# Spin-dependent recombination: the Lepine limit and the Kaplan–Solomon–Mott pair model

If an electron recombines through a paramagnetic centre from the singlet state of the two spins, magnetic resonance changes the recombination rate and with it the photoconductivity. We derive this change from two sets of premises. In the Lepine model the spins are independent and thermally polarised. In the Kaplan–Solomon–Mott (KSM) model they form pairs that live long enough for recombination itself to correlate them.

## 1. Conventions and the observable

Spin 1 is the electron and spin 2 is the centre. Both are spins 1/2 with dimensionless operators $\mathbf S_1$, $\mathbf S_2$ and positive, isotropic $g$ factors. A static field $B$ along $z$ gives the Zeeman Hamiltonian

$$H_Z=\hbar\omega_1S_{1z}+\hbar\omega_2S_{2z},\qquad \omega_i=\frac{g_i\mu_BB}{\hbar},$$

so $\downarrow$ is the lower level of each spin. In a ket such as $|{\uparrow\downarrow}\rangle$ the first arrow refers to spin 1. A dot denotes a time derivative, and the letter $d$ is reserved for a rate.

**Selection rule.** We assume that recombination puts both electrons into one orbital of the centre, which is a singlet state, and that the transition conserves total spin. It therefore proceeds from the singlet $|S\rangle=(|{\uparrow\downarrow}\rangle-|{\downarrow\uparrow}\rangle)/\sqrt2$ and is forbidden from the three triplets. The product $\mathbf S_1\cdot\mathbf S_2$ equals $-3/4$ in the singlet and $1/4$ in a triplet, so the singlet projector is

$$Q=\tfrac14-\mathbf S_1\cdot\mathbf S_2=\tfrac14-S_{1z}S_{2z}-\tfrac12\left(S_{1+}S_{2-}+S_{1-}S_{2+}\right).\tag{1}$$

**Yield.** Electrons meet centres at a rate $G$ per unit area. The yield $Y$ is the fraction of these encounters that end in recombination, so the recombination rate is $R=GY$. With "on" and "off" referring to the resonant microwave field, the signal is the relative change of $R$ at fixed $G$:

$$\varepsilon\equiv\frac{\Delta R}{R}=\frac{Y_{\rm on}-Y_{\rm off}}{Y_{\rm off}}.\tag{2}$$

**Photoconductivity.** To connect $\varepsilon$ to a measurement we assume the following.

- Light generates electron–hole pairs at a constant rate $F$ per unit area, and all recombination passes through the centres.
- The encounter rate is $G=n/\tau$, where $n$ is the sheet density of free photoelectrons and $\tau$ is a constant.
- An electron that does not recombine returns to the band. A centre that has taken an electron is restored at once by capturing a hole.
- The photoconductance $\sigma$ is proportional to $n$, with a coefficient that the microwaves do not change.

In the steady state generation equals recombination, $F=GY$, which gives $n=F\tau/Y$. Hence

$$\frac{\Delta\sigma}{\sigma}=\frac{Y_{\rm off}}{Y_{\rm on}}-1=-\frac{\varepsilon}{1+\varepsilon}.\tag{3}$$

Under constant illumination a higher yield thus lowers the carrier density until the total recombination rate again equals $F$.

## 2. Independent spins: the Lepine limit

The premises of the Lepine model are these.

- The two spins are uncorrelated before they meet, and without microwaves each is in thermal equilibrium at temperature $T$.
- An encounter is too short to change the spin state before the outcome is decided. The yield is $Y=q\langle Q\rangle$, with a constant $q$ between 0 and 1.
- The microwaves reduce the polarisation of spin 1 and leave spin 2 in equilibrium.

Define the polarisation $P_i$ as the population of $\downarrow$ minus that of $\uparrow$. The Boltzmann weights are proportional to $\exp(\pm\hbar\omega_i/2k_BT)$, so

$$P_i=\tanh\frac{g_i\mu_BB}{2k_BT},\qquad \rho_i=\tfrac12-P_iS_{iz},\qquad\langle S_{iz}\rangle=-\tfrac12P_i.$$

In the product state $\rho_1\otimes\rho_2$ the average of $\mathbf S_1\cdot\mathbf S_2$ factorises. The transverse averages of spin 2 vanish, and Eq. (1) gives

$$\langle Q\rangle=\tfrac14(1-p),\qquad p\equiv P_1P_2.\tag{4}$$

Polarisation favours parallel spins and so lowers the singlet probability below $1/4$. If the microwaves reduce $P_1$ to a value $P_1'$ between 0 and $P_1$, Eqs. (2) and (4) give $\varepsilon=(P_1-P_1')P_2/(1-p)$. This is largest at saturation, $P_1'=0$, where

$$\varepsilon_L=\frac{p}{1-p}.\tag{5}$$

For a common $g$ factor, put $x=g\mu_BB/2k_BT$. Then $p=\tanh^2x$ and $\varepsilon_L=\sinh^2x$. To leading order in $x\ll1$,

$$\boxed{\varepsilon_L\simeq\left(\frac{g\mu_BB}{2k_BT}\right)^2}\tag{6}$$

This is the Lepine limit. It is of second order in $x$ because each spin supplies one factor of polarisation, and it scales as $B^2/T^2$. By Eq. (3), the corresponding change of photoconductance is $\Delta\sigma/\sigma=-p$.

## 3. The pair model: premises and master equation

In the KSM model an encounter creates a bound pair. Its premises replace those of Section 2.

1. Pairs form at the rate $G$ with random spins, so each of the four spin states is fed at $G/4$. Thermal polarisation is set to zero here and restored in Section 7.
2. A pair dissociates at a rate $d$, whatever its spin state. The partners carry no spin correlation into later pairs.
3. A singlet pair recombines at a rate $r$.
4. Each spin relaxes isotropically towards the unpolarised state, with the same time $T_1$ for both spins.
5. The pair is weakly coupled: exchange and dipolar terms are left out of the Hamiltonian. Exchange is restored in Section 7 for the undriven pair.
6. A microwave field of amplitude $B_1$ rotates about $z$ at angular frequency $\omega$, in the sense of the spin precession.

Define the detuning, the Larmor difference and the Rabi frequencies by

$$\Delta=\omega_1-\omega,\qquad\delta=\omega_1-\omega_2,\qquad\Omega=\frac{g_1\mu_BB_1}{\hbar},\qquad\Omega_2=\frac{g_2\mu_BB_1}{\hbar}.$$

In the frame rotating with the microwave field the Hamiltonian is time independent:

$$H/\hbar=\Delta S_{1z}+(\Delta-\delta)S_{2z}+\Omega S_{1x}+\Omega_2S_{2x}.$$

Let $\rho$ be the pair density matrix, normalised so that its trace $N$ is the number of pairs per unit area. We represent recombination by a decay of the singlet amplitude at the rate $r/2$, which removes singlet population at the rate $r$. The master equation is then

$$\dot\rho=-\frac{i}{\hbar}[H,\rho]-\frac r2\left(Q\rho+\rho Q\right)-d\,\rho+\frac G4\,\mathbb 1+\mathcal L\rho,\tag{7}$$

with the relaxation term

$$\mathcal L\rho=\frac1{T_1}\sum_{i=1,2}\left(\sum_{\alpha=x,y,z}S_{i\alpha}\,\rho\,S_{i\alpha}-\tfrac34\rho\right).$$

The projector, the source and the relaxation term are unchanged by a common rotation of both spins, so they have the same form in the laboratory and rotating frames.

For a spin 1/2, $\sum_\alpha S_\alpha S_\beta S_\alpha=-S_\beta/4$. The term $\mathcal L$ therefore damps every component of each spin at the rate $1/T_1$. For the populations this means that each spin flips at the rate $1/2T_1$ in either direction.

The commutator and $\mathcal L\rho$ are traceless, so the trace of Eq. (7) is $\dot N=G-dN-r\,\mathrm{Tr}(Q\rho)$. The last term is the recombination rate, and the steady-state yield is

$$Y=\frac rG\,\mathrm{Tr}(Q\rho).\tag{8}$$

## 4. Reduction to two populations

We add one more premise: the two resonances are well separated and the microwaves act near that of spin 1,

$$|\delta|\gg r,\ d,\ 1/T_1,\ \Omega,\ \Omega_2,\ |\Delta|.\tag{9}$$

Consider an element of $\rho$ between states that differ in the orientation of spin 2. In its steady-state equation it is multiplied by a coefficient of magnitude close to $|\delta|$. It is fed from the remaining elements through $\Omega_2S_{2x}$ and through the flip-flop part of $Q$. It is therefore of order $\Omega_2/|\delta|$ or $r/|\delta|$ relative to the populations and vanishes in the limit (9).

In this limit we may drop $\Omega_2S_{2x}$ and replace $Q$ by its diagonal part $\tfrac14-S_{1z}S_{2z}$. That operator is 0 for parallel spins and $1/2$ for antiparallel spins. Parallel pairs thus disappear at the rate $d$, and antiparallel pairs at $d+r/2$. Their total populations are

$$N_P=n_{\uparrow\uparrow}+n_{\downarrow\downarrow},\qquad N_A=n_{\uparrow\downarrow}+n_{\downarrow\uparrow},$$

where the $n$ with arrows are the diagonal elements of $\rho$. Equation (8) becomes $Y=rN_A/2G$.

**Coherences.** The microwaves create one coherence of spin 1 for each orientation of spin 2:

$$c_\uparrow=\langle{\uparrow\uparrow}|\rho|{\downarrow\uparrow}\rangle,\qquad c_\downarrow=\langle{\uparrow\downarrow}|\rho|{\downarrow\downarrow}\rangle.$$

Each connects a parallel with an antiparallel state, so it decays at the mean of their loss rates, $d+r/4$. Relaxation of spin 1 adds $1/T_1$, and flips of spin 2 exchange the two coherences at the rate $1/2T_1$. With $\gamma_0=d+r/4+1/T_1$, Eq. (7) gives

$$\dot c_\uparrow=-(\gamma_0+i\Delta)c_\uparrow-\frac{c_\uparrow-c_\downarrow}{2T_1}+\frac{i\Omega}{2}\left(n_{\uparrow\uparrow}-n_{\downarrow\uparrow}\right),$$

$$\dot c_\downarrow=-(\gamma_0+i\Delta)c_\downarrow+\frac{c_\uparrow-c_\downarrow}{2T_1}+\frac{i\Omega}{2}\left(n_{\uparrow\downarrow}-n_{\downarrow\downarrow}\right).$$

Subtracting the second equation from the first gives, for $c=c_\uparrow-c_\downarrow$,

$$\dot c=-(\gamma+i\Delta)c+\frac{i\Omega}{2}(N_P-N_A),\qquad\gamma=d+\frac r4+\frac2{T_1}.\tag{10}$$

**Populations.** The commutator contributes $-\Omega\,\mathrm{Im}\,c_\uparrow$ to $\dot n_{\uparrow\uparrow}$ and $+\Omega\,\mathrm{Im}\,c_\downarrow$ to $\dot n_{\downarrow\downarrow}$. It therefore moves population from $N_P$ to $N_A$ at the rate $\Omega\,\mathrm{Im}\,c$. Setting $\dot c=0$ in Eq. (10) gives

$$\Omega\,\mathrm{Im}\,c=W(N_P-N_A),\qquad W=\frac{\Omega^2}{2}\,\frac{\gamma}{\gamma^2+\Delta^2}.\tag{11}$$

A relaxation flip of either spin also turns a parallel pair into an antiparallel one or the reverse, at the combined rate $2\times1/2T_1=1/T_1$. The total mixing rate is thus $M=W+1/T_1$, and the steady-state populations obey

$$\begin{aligned}0&=\frac G2-d\,N_P-M(N_P-N_A),\\0&=\frac G2-\left(d+\frac r2\right)N_A+M(N_P-N_A).\end{aligned}\tag{12}$$

## 5. The yield and the pair-model result

The determinant of the linear system (12) is

$$(d+M)\left(d+\frac r2+M\right)-M^2=d\left(d+\frac r2\right)+M\left(2d+\frac r2\right).$$

Cramer's rule then gives

$$N_A=\frac G2\,\frac{d+2M}{d(d+r/2)+M(2d+r/2)}.$$

In terms of $\lambda=r/d$ and $m=M/d$, the yield $Y=rN_A/2G$ is

$$Y(m)=\frac{\lambda(1+2m)}{2\left[\lambda+2+m(\lambda+4)\right]}.\tag{13}$$

Its derivative with respect to $m$ is $\lambda^2/\{2[\lambda+2+m(\lambda+4)]^2\}$, which is positive. Mixing raises the yield, so by Eq. (3) resonance lowers the photoconductance.

Now take $T_1$ long, $dT_1\gg1$, and consider the two ends of Eq. (13).

**Microwaves off, $m\to0$.** Half of the pairs are born parallel and dissociate without recombining. The other half recombine with the branching ratio $(r/2)/(d+r/2)$, so

$$Y_{\rm off}=\frac{\lambda}{2(\lambda+2)}.\tag{14}$$

**Saturation, $m\to\infty$.** The populations $N_P$ and $N_A$ become equal, and every pair recombines at the mean rate $r/4$. The branching ratio is $(r/4)/(d+r/4)$, so

$$Y_{\rm sat}=\frac{\lambda}{\lambda+4}.\tag{15}$$

The ratio of these yields is $2(\lambda+2)/(\lambda+4)$. Subtracting 1 gives the pair-model result:

$$\boxed{\frac{\Delta R}{R}=\frac{\lambda}{\lambda+4}}\tag{16}$$

At given $r$ and $d$ it contains neither the field nor the temperature. It grows as $\lambda/4$ for small $\lambda$ and approaches 1 for large $\lambda$. By Eq. (3), the photoconductance changes by $\Delta\sigma/\sigma=-\lambda/[2(\lambda+2)]$.

**Origin of the signal.** At $M=0$, Eq. (12) gives $N_P=G/2d$ and $N_A=G/(2d+r)$. The spin correlation of the pairs present is then

$$4\langle S_{1z}S_{2z}\rangle=\frac{N_P-N_A}{N_P+N_A}=\frac{\lambda}{\lambda+4}.$$

In the Lepine model the same correlation equals $p$. In the pair model it arises without any polarisation, because recombination removes antiparallel pairs and leaves an excess of parallel ones. Saturation destroys the correlation in both models.

## 6. Finite relaxation time, power and line shape

For finite $T_1$ the yield without microwaves is $Y(m_0)$, with $m_0=1/(dT_1)$. With microwaves it is $Y(m)$, with $m=m_0+W/d$. Putting the two values of Eq. (13) over a common denominator gives

$$Y(m)-Y(m_0)=\frac{\lambda^2(m-m_0)}{2\left[\lambda+2+m(\lambda+4)\right]\left[\lambda+2+m_0(\lambda+4)\right]}.$$

Division by $Y(m_0)$ leaves

$$\varepsilon=\frac{\lambda\,(m-m_0)}{(1+2m_0)\left[\lambda+2+m(\lambda+4)\right]}=\varepsilon_{\rm sat}\,\frac{W}{W+W_s},\tag{17}$$

where

$$\varepsilon_{\rm sat}=\frac{\lambda}{\lambda+4}\,\frac{1}{1+2/(dT_1)},\qquad W_s=\frac1{T_1}+d\,\frac{\lambda+2}{\lambda+4}.\tag{18}$$

Relaxation mixes the pairs before any microwaves are applied and so reduces the saturated signal by the factor $1+2/(dT_1)$. Equation (16) is recovered when $dT_1\gg2$ and $W\gg W_s$, with $\Omega$ still obeying the inequality (9).

Inserting Eq. (11) into Eq. (17) gives the line shape:

$$\varepsilon(\Delta)=\varepsilon_{\rm sat}\,\frac{s\,\gamma^2}{\Delta^2+\gamma^2(1+s)},\qquad s=\frac{\Omega^2}{2\gamma W_s}.\tag{19}$$

This is a Lorentzian of height $\varepsilon_{\rm sat}\,s/(1+s)$ and half-width at half-maximum $\gamma\sqrt{1+s}$. On a field axis the half-width is $\hbar\gamma\sqrt{1+s}/(g_1\mu_B)$.

## 7. Where the field enters

The field was removed from the problem by premise 1 and by the inequality (9). We relax each in turn, with $1/T_1=0$.

### Thermally polarised pairs

Replace the source in Eq. (7) by $G\,\rho_1\otimes\rho_2$, with the thermal states of Section 2. Parallel pairs are now fed at $G(1+p)/2$ and antiparallel pairs at $G(1-p)/2$. The source has no coherences, so Eqs. (10) and (11) are unchanged. In the numerator of $N_A$, the sum $d+2M$ becomes $d(1-p)+2M$, and

$$Y(m)=\frac{\lambda(1-p+2m)}{2\left[\lambda+2+m(\lambda+4)\right]}.$$

The yield at $m=0$ is multiplied by $1-p$, while the saturated yield keeps the value (15). The signal at saturation is therefore

$$\varepsilon=\frac{1}{1-p}\left(\frac{\lambda}{\lambda+4}+p\right).\tag{20}$$

This formula contains both models. For $\lambda\to0$ it gives the Lepine result (5), and for $p\to0$ it gives the pair-model result (16). The pair term is the larger one when $\lambda/(\lambda+4)>p$.

### Finite Larmor difference and exchange

Switch the microwaves off, return to the unpolarised source, and add an exchange term $\hbar J\,\mathbf S_1\cdot\mathbf S_2$ to the Hamiltonian. The parallel states are still uncoupled from the singlet and do not recombine. The singlet and the triplet $|T_0\rangle=(|{\uparrow\downarrow}\rangle+|{\downarrow\uparrow}\rangle)/\sqrt2$ are split by $\hbar J$ and coupled by the Zeeman matrix element $\hbar\delta/2$. Their coherence decays at the rate $\Gamma=d+r/2$.

This two-level problem has the form of Eq. (10), with $\delta$ in place of $\Omega$, $\Gamma$ in place of $\gamma$, and a detuning of magnitude $|J|$. By Eq. (11), the two states exchange population at the rate

$$k=\frac{\delta^2}{2}\,\frac{\Gamma}{\Gamma^2+J^2}.$$

Their steady-state populations $n_S$ and $n_T$ obey

$$0=\frac G4-(r+d)n_S-k(n_S-n_T),\qquad0=\frac G4-d\,n_T+k(n_S-n_T).$$

Solving for $n_S$ and using $Y=rn_S/G$ gives

$$Y_{\rm off}=\frac{r(d+2k)}{4\left[d(r+d)+k(r+2d)\right]}=\frac{\lambda}{2(\lambda+2)}\,(1-\eta),$$

where, because $r+2d=2\Gamma$,

$$\eta=\frac{rd}{2\left[d(r+d)+\delta^2\Gamma^2/(\Gamma^2+J^2)\right]}.\tag{21}$$

Since $\Gamma^2-2rd=(d-r/2)^2\ge0$, the correction obeys $\eta<(\Gamma^2+J^2)/4\delta^2$. Equation (14) therefore holds when $\delta^2\gg\Gamma^2+J^2$, which is the quantitative meaning of weak coupling for the undriven pair.

At $\delta=0$, Eq. (21) gives $Y_{\rm off}=\lambda/[4(\lambda+1)]$ instead. The field thus enters through $\delta=(g_1-g_2)\mu_BB/\hbar$ and through $p$. Without exchange ($J=0$) and for long $T_1$ ($dT_1\gg2$), Eq. (16) holds for the saturated signal if the field is high enough for the inequality (9) and low enough that $p\ll\lambda/(\lambda+4)$.

## 8. Illustration: a silicon surface at X band

Take a silicon surface at 300 K in a spectrometer working at $\nu=\omega/2\pi$ = 9.5 GHz. Carriers are generated by light above the band gap of 1.12 eV (compiled value, Wing 2021), that is, at wavelengths below 1110 nm.

The pair is a model: a photoelectron held next to a paramagnetic surface centre. All its parameters are assumed, so the results belong to this model and are not properties of silicon.

| Assumed parameter | Value |
|---|---|
| $g_1$ (electron) | 2.00 |
| $g_2$ (centre) | 2.01 |
| Singlet recombination rate $r$ | 2.0 × 10⁶ s⁻¹ |
| Dissociation rate $d$ | 1.0 × 10⁶ s⁻¹ |
| Relaxation time $T_1$ | 1.0 × 10⁻⁶ s |

The rotating microwave field has the amplitude $B_1$ = 0.02 mT. Spin 1 is on resonance at $B=h\nu/g_1\mu_B$ = 339.4 mT.

**Lepine model.** The polarisation of the electron is $P_1$ = 7.60 × 10⁻⁴. Equation (5) gives $\varepsilon_L$ = 5.80 × 10⁻⁷, and the leading-order formula (6) with $g=g_1$ gives 5.77 × 10⁻⁷.

**Pair model.** The rate ratio is $\lambda$ = 2.0, and the Rabi frequency is $\Omega$ = 3.52 × 10⁶ s⁻¹, which exceeds $r$, $d$ and $1/T_1$. The Larmor difference is $|\delta|$ = 2.98 × 10⁸ s⁻¹, or 85 times $\Omega$, so the inequality (9) is met at the line centre. For long $T_1$ and $J=0$, the correction (21) is $\eta$ = 1.1 × 10⁻⁵.

With the assumed $T_1$, Eqs. (10), (11) and (18) give $\gamma$ = 3.50 × 10⁶ s⁻¹, $W$ = 1.77 × 10⁶ s⁻¹ at the line centre, and $W_s$ = 1.67 × 10⁶ s⁻¹. The saturation parameter is $s$ = 1.06, and the line $\varepsilon(\Delta)$ has a half-width of 0.0286 mT. The yields and signals at the line centre follow from Eqs. (13), (17) and (3).

| Case | $Y_{\rm off}$ | $Y_{\rm on}$ | $\Delta R/R$ | $\Delta\sigma/\sigma$ |
|---|---|---|---|---|
| Long $T_1$, saturated | 0.250 | 0.333 | 0.333 | −0.250 |
| Assumed $T_1$, saturated | 0.300 | 0.333 | 0.111 | −0.100 |
| Assumed $T_1$, given $B_1$ | 0.300 | 0.317 | 0.0572 | −0.0541 |

For the last row, solving all 16 steady-state equations contained in Eq. (7), without taking the limit (9), gives $\Delta R/R$ = 0.05718, against 0.05719 from Eq. (17). With the assumed relaxation time and the given microwave field, the pair signal is 9.9 × 10⁴ times the Lepine limit at the same field and temperature.

The pair model is compared with the Lepine limit in the figure, which shows the saturated signal against $\lambda$ at $B$ = 339.4 mT, $T$ = 300 K and fixed $d$. Equation (20) passes from the Lepine value to the pair result (16) near $\lambda\simeq4p$ = 2.3 × 10⁻⁶, so the pair term dominates even when only a small fraction of the pairs recombine. The assumed $T_1$ lowers the signal of unpolarised pairs by the same factor, $1+2/(dT_1)$ = 3.0, at every $\lambda$.

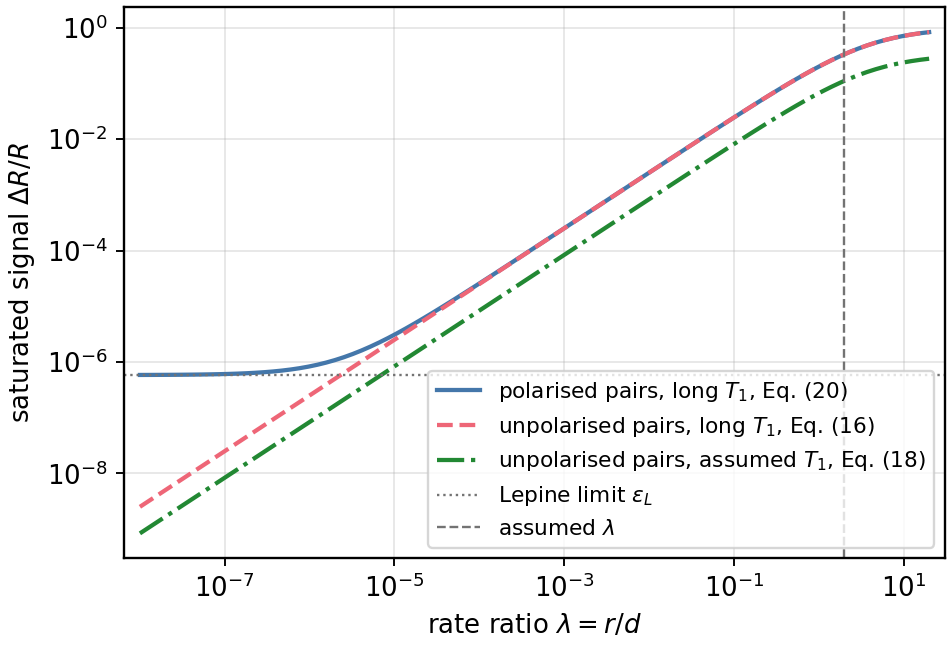

